KRAMERS SPECTRUM OF A LIQUID GALLIUM JET: ENDPOINT, STRENGTH AND EFFICIENCY FROM COUNTS

1. Data and task

An electron beam strikes a liquid gallium jet, Z = 31. The supply is set to U = 70 kV. An energy-resolving detector counts photons in five windows, each of full width Δ = 2 keV. The readings are made for this exercise and rounded to tens.

window i | centre (keV) | counts Nᵢ
1 | 20 | 33060
2 | 30 | 17340
3 | 40 | 9780
4 | 50 | 5010
5 | 60 | 1950

Further data of the exercise:
- beam charge during the count: Q = 0.1 C, relative standard error 1 %
- solid angle of the aperture: Ω = 2 × 10⁻⁹ sr, relative standard error 2 %

Wanted, with errors:
- the energy E₀ with which electrons reach the jet
- the strength k of the continuum
- the radiative efficiency η of a thick gallium anode

Premises of the measurement:
- The windows hold continuum photons alone.
- Emission is isotropic.
- No photon is absorbed on its way to the detector, and each one that arrives is counted at its true energy.
- Counts are independent and Poisson distributed.

2. Model

Conventions: T is the kinetic energy of an electron, E the photon energy, n the number of atoms per volume, x the length along the electron path. W(E) is the energy radiated into all directions per unit photon energy and per incident electron. It is dimensionless.

Thin layer: the energy radiated per unit photon energy and per unit path is

  n A Z²/T for E < T, and 0 for E > T.

Slowing down, taken as continuous:

  −dT/dx = n B Z/T.

A and B are constants, independent of Z and T. Every electron enters with T = E₀ and stops inside the anode.

A photon of energy E can come from the part of the path where T > E. Replace dx by dT:

  W(E) = ∫ from E to E₀ of (n A Z²/T)/(n B Z/T) dT
     = k Z (E₀ − E), k = A/B.

Both factors 1/T cancel, so the integrand is constant and the spectrum is a straight line that ends at E₀. The unit of k is 1/energy.

Energy radiated per electron:

  ∫ from 0 to E₀ of W dE = k Z E₀²/2.

Divide by the energy E₀ brought in:

  η = k Z E₀/2.

3. From spectrum to counts

The number of photons per unit photon energy is W/E. The number of electrons times the fraction of directions accepted is

  G = (Q/e) Ω/(4π) = 9.93 × 10⁷.

For a window from E₋ to E₊ = E₋ + Δ put L = ln(E₊/E₋). The expected count is

  N = G k Z ∫ from E₋ to E₊ of (E₀ − E)/E dE
   = G k Z (E₀ L − Δ).

Divide by L and define

  r = N/L, ε = Δ/L, s = G k Z.

Then

  r = s (E₀ − ε).

This is a straight line in ε, with the finite window width fully included. The energy ε is the logarithmic mean of the window edges. The slope is −s, the intercept is a = s E₀, and the zero crossing is E₀. In these terms

  k = s/(G Z), η = a/(2G).

The efficiency is thus read from the intercept.

4. Fit

The Poisson variance of N is estimated by the observed count, so the variance of rᵢ is Nᵢ/Lᵢ². The weights are

  wᵢ = Lᵢ²/Nᵢ.

They are held fixed below. Rounding to tens adds a variance of 10²/12 to each count. Relative to the Poisson variance this is largest in window 5, at 0.43 %, and it is left out.

Minimise

  χ² = Σ wᵢ (rᵢ − a + s εᵢ)².

Write S = Σ wᵢ, ⟨ε⟩ = Σ wᵢεᵢ/S, ⟨r⟩ = Σ wᵢrᵢ/S, D = Σ wᵢ(εᵢ − ⟨ε⟩)².

Derivative with respect to a set to zero:

  a = ⟨r⟩ + s⟨ε⟩.

Insert this and set the derivative with respect to s to zero:

  s = −Σ wᵢ(εᵢ − ⟨ε⟩) rᵢ / D.

The zero crossing follows:

  E₀ = a/s = ⟨ε⟩ + ⟨r⟩/s.

Numbers: ⟨ε⟩ = 43.49 keV, ⟨r⟩ = 1.702 × 10⁵, s = 6782 keV⁻¹. Hence

  E₀ = 68.59 keV
  k = 2.20 × 10⁻⁶ keV⁻¹
  η = 0.2341 %.

Test of the line: zᵢ is the residual of rᵢ divided by its standard error.

i | εᵢ (keV) | rᵢ | zᵢ
1 | 19.98 | 3.303 × 10⁵ | 0.38
2 | 29.99 | 2.600 × 10⁵ | -0.90
3 | 39.99 | 1.956 × 10⁵ | 0.82
4 | 49.99 | 1.252 × 10⁵ | -0.50
5 | 59.99 | 5.849 × 10⁴ | 0.16

χ² = Σ zᵢ² = 1.89. Five data and two fitted parameters give an expectation of 3 if the line and the variances are right. The value lies below that, so the data give no ground to reject the line.

The five values rᵢ fall along a straight line that reaches zero just below eU = 70.0 keV, the energy corresponding to the set voltage. Plotted is r against ε for windows of width Δ = 2 keV, together with the fit s(E₀ − ε) for s = 6782 keV⁻¹ and E₀ = 68.59 keV. The height of the line at ε = 0 is the intercept a, from which η is read.

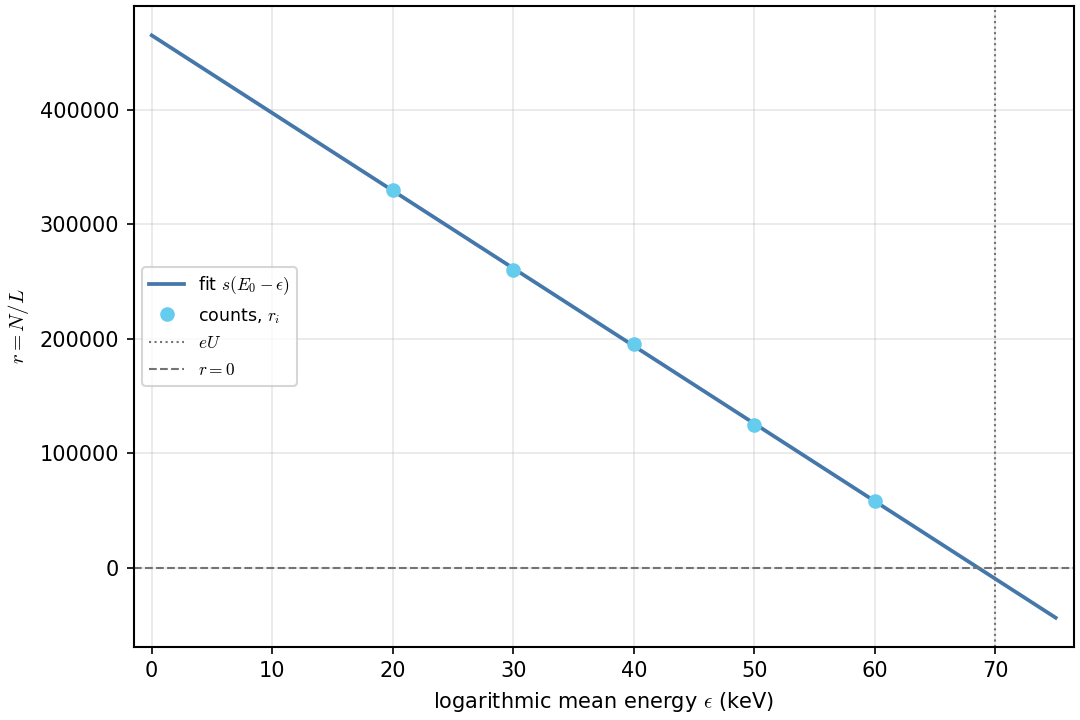

Back-calculation for window 3: s(E₀L₃ − Δ) = 9699 counts, against 9780 read.

5. How count errors carry through

Small errors δrᵢ = δNᵢ/Lᵢ shift ⟨r⟩ and s by

  δ⟨r⟩ = Σ wᵢ δrᵢ/S
  δs = −Σ wᵢ(εᵢ − ⟨ε⟩) δrᵢ/D.

The variance of δrᵢ is 1/wᵢ. Therefore

  var⟨r⟩ = 1/S, var s = 1/D.

The covariance of ⟨r⟩ and s is −Σ wᵢ(εᵢ − ⟨ε⟩)/(S D) = 0, by the definition of ⟨ε⟩.

Endpoint. To first order, with ⟨r⟩/s = E₀ − ⟨ε⟩,

  δE₀ = [δ⟨r⟩ − (E₀ − ⟨ε⟩) δs]/s
  var E₀ = [1/S + (E₀ − ⟨ε⟩)²/D]/s².

The second term grows with the distance over which the line is extrapolated. Result:

  σ(E₀) = 0.22 keV.

Intercept. From a = ⟨r⟩ + s⟨ε⟩,

  var a = 1/S + ⟨ε⟩²/D.

Relative standard errors from counting:
- s, and with it k: 0.75 %
- a, and with it η: 0.50 %

Correlation. From the expressions for δE₀ and δs,

  cov(s, E₀) = −(E₀ − ⟨ε⟩)/(s D).

The correlation coefficient is -0.86. A steeper line ends earlier, and in the product s E₀ the two errors partly cancel. If s and E₀ were treated as independent, the variance of a would come out too large by

  2E₀(E₀ − ⟨ε⟩)/D,

and the relative error of η from counting would be put at 0.82 % instead of 0.50 %.

Which window fixes the endpoint? Collect the factor of each δrᵢ in δE₀:

  δE₀ = Σ (wᵢ/s) [1/S + (E₀ − ⟨ε⟩)(εᵢ − ⟨ε⟩)/D] δrᵢ.

Square each factor, multiply by 1/wᵢ and divide by var E₀. The shares of the variance for windows 1 to 5 are

  12.1 %, 1.0 %, 1.5 %, 14.7 %, 70.8 %.

Window 5 supplies more than half. At fixed rates, N, r, s and a grow in proportion to the counting time, while S and D fall as its inverse. A longer count in all windows therefore lowers σ(E₀) and the relative standard errors of s and a as 1/√time.

6. How scale errors carry through

Charge and solid angle. Both enter through G alone. The fit of s and E₀ does not contain G, so E₀ is untouched, while k and η vary as 1/G. Independent relative errors add in squares:

  u(k)² = (σ(s)/s)² + u(Q)² + u(Ω)²
  u(η)² = (σ(a)/a)² + u(Q)² + u(Ω)².

This gives u(k) = 2.4 % and u(η) = 2.3 %. The error of Ω alone exceeds the counting error of η. A longer count therefore cannot bring u(η) below 2.2 %.

Energy axis. Let all true energies be (1 + g) times those read. Each L and each r stays the same, and each ε is multiplied by (1 + g). The fit then returns (1 + g)E₀ and s/(1 + g). Their product a is unchanged, and so is η. A gain error spoils the endpoint and k, but not the efficiency.

7. Results and what they say

  E₀ = 68.59 ± 0.22 keV
  k = 2.20 × 10⁻⁶ keV⁻¹, relative error 2.4 %
  η = (0.2341 ± 0.0054) %

The set voltage corresponds to eU = 70.0 keV. The fitted endpoint lies 6.4 standard errors below it. With a true energy axis, the electrons reach the jet with less energy than the setting states. A gain error g = eU/E₀ − 1 = 2.1 % of the energy axis would explain the same counts without a voltage error. The counts alone do not separate the two causes.

Suppose the energy axis is true and the supply is corrected until E₀ equals eU. Then the model predicts

  η = s eU/(2G) = 0.2390 %.

Its relative counting error is that of s, 0.75 %. This is larger than for the fitted endpoint, because the compensating error of E₀ is gone.

Consistency of the slowing-down law: it leaves out the energy lost to radiation. Per unit path the thin-layer law radiates n A Z², whatever T is. Relative to n B Z/T this is k Z T, at most k Z E₀ = 2η = 0.47 %.

8. Is the jet thick enough?

Let electrons leave the jet with a residual energy T₁ instead of stopping. The lower limit of the integral in section 2 becomes the larger of E and T₁:

  W = k Z (E₀ − T₁) for E < T₁
  W = k Z (E₀ − E) for T₁ < E < E₀.

The energy radiated per electron is now

  k Z (E₀² − T₁²)/2.

Relative to a thick anode the loss is (T₁/E₀)².

The path ℓ inside the jet follows from the slowing-down law:

  ℓ = (E₀² − T₁²)/(2 n B Z).

With R the path for T₁ = 0, ℓ/R = 1 − (T₁/E₀)². The radiated energy is proportional to the path, as the constant n A Z² per unit path demands.

If T₁ lies below the lower edge of window 1, 19 keV, all five expected counts are the same as for a thick anode. The fitted E₀, k and thick-anode η then stand. The efficiency of the jet itself may be lower by a fraction of up to

  (19/68.59)² = 7.7 %.

This exceeds u(η).